HEAT LOSS OF A FINE HOT WIRE IN A SLOW CROSS FLOW: COMMENTS IN THE MARGIN

The result under comment. A long wire of diameter d is held at a temperature θ_w above a gas that crosses it with uniform speed U. The gas has thermal conductivity k and thermal diffusivity D. For Pe = Ud/D ≪ 1,

Nu = 2/L, with L = ln(8/Pe) − γ.

Here γ = 0.5772 is Euler's constant, and Nu = hd/k, where h is the heat loss per unit of surface area and per kelvin of θ_w. The heat loss per length is therefore q′ = πd h θ_w = πk Nu θ_w = 2πkθ_w/L.

The case in numbers. A platinum wire with d = 1 μm stands in a flow of U = 0.1 m/s. The air is represented by a model gas with assumed constant values D = 2 × 10⁻⁵ m²/s and k = 0.025 W/(m K). The wire is 50 K hotter than the incoming gas. Then:

Pe = 0.00500
L = 6.80
Nu = 0.294
h = 7350 W/(m² K)
q′ = 1.15 W/m

These results belong to the model gas.

PART ONE: THE GAPS IN THE DERIVATION

Comment 1, at "uniform speed U": what is being assumed.
The gas speed in the heat balance is U at every point outside the wire. The slowing of the gas by the wire's surface is not part of the model. Buoyancy, radiation and heat conduction into the supports are also left out, and the wire is treated as infinitely long. With θ the local excess temperature and x pointing downstream, the steady heat balance is

U ∂θ/∂x = D ∇²θ.

Comment 2, at the missing substitution.
Set κ = U/(2D) and θ = e^(κx) f. Then

∇²θ = e^(κx) (∇²f + 2κ ∂f/∂x + κ²f),
(U/D) ∂θ/∂x = e^(κx) (2κ²f + 2κ ∂f/∂x).

Equating the two lines removes the first derivative and leaves ∇²f = κ²f. The solution that depends on the distance r alone and decays at large r is f = A K₀(κr), with K₀ the modified Bessel function of the second kind. The flow direction thus enters through the factor e^(κx), while K₀ is the same on all sides.

Comment 3, at the strength of the source.
For small z, K₀(z) approaches −ln(z/2) − γ. Conduction through a small circle of radius r around the axis therefore carries 2πkA per length. The heat carried by the flow through the same circle vanishes as r → 0, because r ln r does. Hence A = q′/(2πk) and

θ = (q′/2πk) e^(κx) K₀(κr).

The same q′ must cross any plane x = constant downstream, as the sum of carried and conducted heat. Integrating the field over such a plane returns q′ and confirms A.

Comment 4, at the 8 in the logarithm.
The surface lies at r = d/2, so the argument of K₀ there is

ε = κd/2 = Ud/(4D) = Pe/4.

The small-argument form divides by 2 once more, and K₀(ε) becomes ln(8/Pe) − γ = L. One factor 2 comes from κ = U/(2D), one from radius against diameter, and one from the Bessel function. If Pe is formed with the radius, the 8 becomes a 4. If Nu is also formed with the radius, the 2 in the numerator becomes a 1. The heat loss q′ is the same under either convention.

Comment 5, at "is held at a temperature θ_w".
The field of Comment 3 does not have a uniform temperature on the circle r = d/2. With φ measured from the downstream direction, it gives

θ = (q′/2πk) K₀(ε) e^(ε cos φ),

which is slightly hotter on the downstream side. The wire, however, is taken to have one temperature around its circumference. The gap is closed by a comparison.

By the maximum principle for the steady heat balance, raising the surface temperature cannot lower θ anywhere outside. The heat loss equals the heat that the flow carries through a plane far downstream, so it cannot fall either. Choose one source strength for which the uneven surface temperature nowhere exceeds θ_w, and another for which it is nowhere below θ_w. The uniform wire lies between them:

2e^(−ε)/K₀(ε) ≤ Nu ≤ 2e^(ε)/K₀(ε).

In the present case the upper bound lies 0.125 % above 2/K₀(ε). Replacing K₀(ε) by L changes the denominator by a fraction 4.5 × 10⁻⁷.

Comment 6, at the meaning of L.
Close to the wire, where κr ≪ 1, the field is

θ = (q′/2πk) [L − ln(r/a)], with a = d/2.

This is plain conduction through a gas sleeve with inner radius a and a cold outer radius R, where ln(R/a) = L. Solving for R gives

R = 4e^(−γ) D/U.

The diameter has dropped out. The wire sets the inner radius, and the flow together with the gas sets the outer one. Here R = 449 μm.

The sleeve is an equivalent for the heat loss and does not mark the edge of the warm gas. At r = R the product κr is 1.12, which is not small, so the near-wire form does not hold there. The full field gives an excess temperature of 16.0 % of θ_w at distance R straight downstream, and 1.69 % at the same distance upstream.

Close to the wire the three curves run together, and they separate as r grows towards R. They show θ/θ_w against the distance from the axis, straight downstream and straight upstream in the full field and in the equivalent sleeve, for d = 1 μm, U = 0.1 m/s and D = 2 × 10⁻⁵ m²/s. The sleeve curve reaches zero at R, while the downstream curve continues well above zero beyond it.

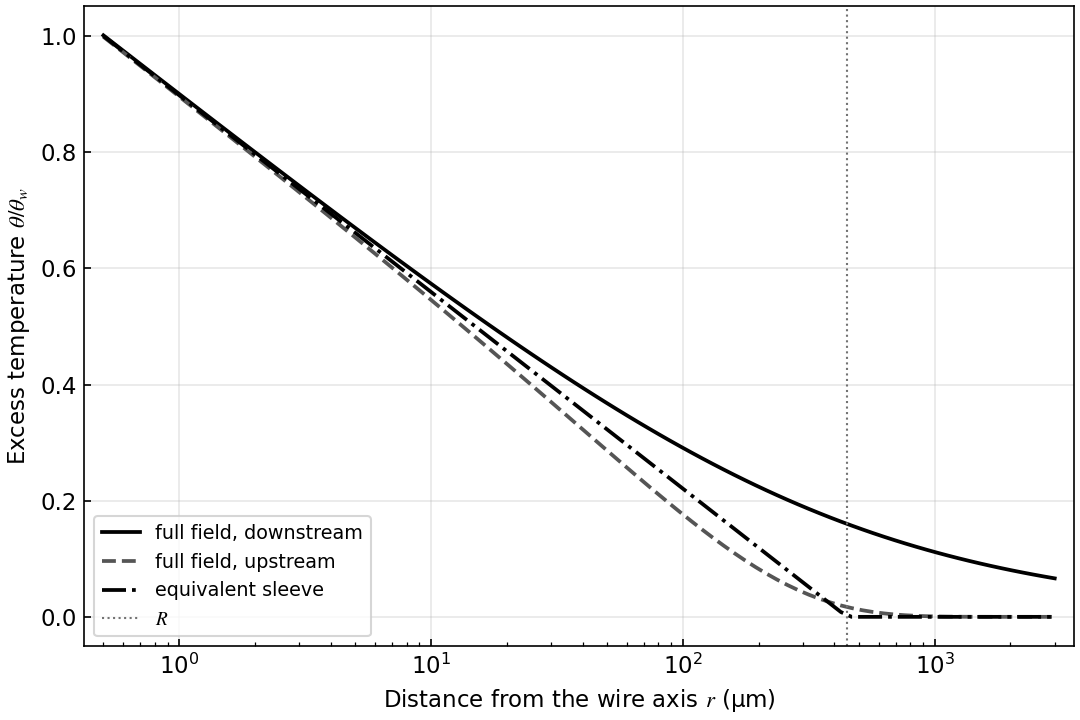

Comment 7, at the absence of a square root.
Differentiating ln Nu with respect to ln Pe gives the local exponent

n = 1/L = Nu/2.

In the present case n = 0.147, whereas a pure square-root law has n = 1/2. The logarithmic formula would reach n = 1/2 at L = 2, that is at Pe = 0.608, which the premise Pe ≪ 1 excludes.

A King law with an offset, Nu = A₁ + B₁√U, can match the values of the logarithmic formula at any two speeds, so a third speed is needed to tell the two apart. Raise the speed from U to 4U and then to 16U. For the King law the total rise of Nu is 3 times the first rise, whatever A₁ and B₁ are. The logarithmic formula gives 2.69 times. The limits differ as well: as U → 0 the King law tends to A₁, while 2/L tends to zero because the sleeve radius R grows without bound.

PART TWO: A QUESTION OF RESPONSE

Start from the case in numbers above, with θ_w held fixed. One parameter or condition is changed at a time:

(a) the flow speed U is doubled;
(b) the diameter d is doubled;
(c) the gas pressure is doubled;
(d) the conductivity k is doubled at fixed heat capacity per volume;
(e) the gas at the surface no longer takes the wire's temperature;
(f) the thermal expansion of the platinum is taken into account;
(g) the flow is reversed.

In which direction does q′ change, and by how much? Finally, (h): how far must U fall to halve q′?

Comment 8, on (a): double the speed.
Reasoning. The outer radius R is halved and the inner radius stays. The sleeve becomes thinner, so q′ rises. The local exponent 1/L suggests a relative rise of about (ln 2)/L, or 10.2 %. The actual rise must be somewhat larger, since L shrinks during the change and the exponent grows.
Calculation. L becomes L − ln 2, so q′ is multiplied by L/(L − ln 2) = 1.113. The heat loss rises by 11.3 %. A pure square-root law would give a rise of 41.4 %.

Comment 9, on (b): double the diameter.
Reasoning. Now the inner radius doubles and R stays. The ratio R/a is halved, as in (a), so q′ must rise by the same factor. The surface area has doubled, however, and q′ rises by less than a factor 2. The loss per area must therefore fall.
Calculation. q′ rises by 11.3 %. The coefficient h = k Nu/d is multiplied by 0.557, a fall of 44.3 %. "Heat loss" thus changes in opposite directions according to whether it is counted per length or per area.

Comment 10, on (c): double the pressure.
Reasoning. Take the model gas as ideal, at fixed temperature and fixed speed U, with k and the specific heat per mass unchanged. The density doubles, and D, which is k divided by the heat capacity per volume, is halved. Since R contains D/U, halving D acts like doubling U.
Calculation. q′ again rises by 11.3 %. A reading of q′ alone cannot distinguish a doubled pressure from a doubled speed in this model. In both cases the product of density and speed has doubled.

Comment 11, on (d): double the conductivity.
Reasoning. Two effects compete. At a fixed sleeve, q′ would double. But D doubles as well, which pushes R outward and makes the sleeve thicker. The heat loss rises by less than a factor 2, and the shortfall is logarithmic.
Calculation. L becomes L + ln 2, and q′ is multiplied by 2L/(L + ln 2) = 1.82. The rise is 81.5 %. The Nusselt number itself falls by 9.25 %, although the heat loss increases. The k in the definition of Nu accounts for the difference.

Comment 12, on (e): a temperature jump at the surface.
Reasoning. Let the gas at the wall be colder than the wire by g times the temperature gradient there, with an assumed jump length g = 0.1 μm. The jump is a thermal resistance in series with the sleeve, so q′ must fall. The sleeve is much thicker than the wire radius, but its resistance grows as a logarithm, so a short g can still count.
Calculation. At r = a the gradient of the near-wire field has magnitude q′/(2πka). The jump is therefore (q′/2πk)(g/a), and

θ_w = (q′/2πk) (L + 2g/d).

The added term is 2g/d = 0.200. The heat loss is multiplied by L/(L + 2g/d) and falls by 2.86 %. At fixed g, a thinner wire raises the added term in proportion to 1/d, while L grows as ln(1/d).

Comment 13, on (f): the wire expands.
Reasoning. Let d be the diameter at the gas temperature of 293 K. Heating widens a mechanically free wire, and (b) shows that a wider wire loses more heat per length. The sign is positive. The size must be smaller than the fractional widening, because the exponent 1/L is below 1.
Calculation. The compiled linear expansion of platinum is 8.8 ppm/K at 293 K (Kaye and Laby Online). With this coefficient held constant over the heating, d grows by 440 parts per million. Replacing d by d(1 + αθ_w) in the formula raises q′, counted per length of the heated wire, by 64.7 parts per million. The logarithm has divided the widening by nearly L.

Comment 14, on (g): reverse the flow.
Reasoning. The reversal exchanges the upstream and downstream sides. A round wire looks the same from both, so q′ cannot change.
Calculation. The formula contains the speed U and not its sign, so the change is zero. The direction survives in the surrounding field. Place two small thermometers, assumed not to disturb the gas, at a distance s = 100 μm upstream and downstream. The factor K₀(κs) is common to both, and their excess temperatures have the ratio

θ(downstream)/θ(upstream) = e^(2κs) = e^(Us/D) = 1.65.

After the reversal the same two thermometers show the inverse ratio. The logarithm of the ratio is linear in U, whereas the heat loss of the wire varies as 1/L.

Comment 15, on (h): halve the heat loss.
Reasoning. Halving q′ requires doubling L. Since L is a logarithm, this calls for multiplying R/a by itself, and R can grow in this way if U falls by the factor R/a. That is a large reduction in speed for a modest change in reading.
Calculation. From L + ln(U/U₂) = 2L follows U₂ = U e^(−L) = 111 μm/s. The speed has fallen by a factor of 898. The equivalent sleeve then has the radius R²/a = 0.404 m. The premise of an infinitely long wire now means a length far above this radius, and a wire on a chip that is shorter than the radius lies outside the model at that speed.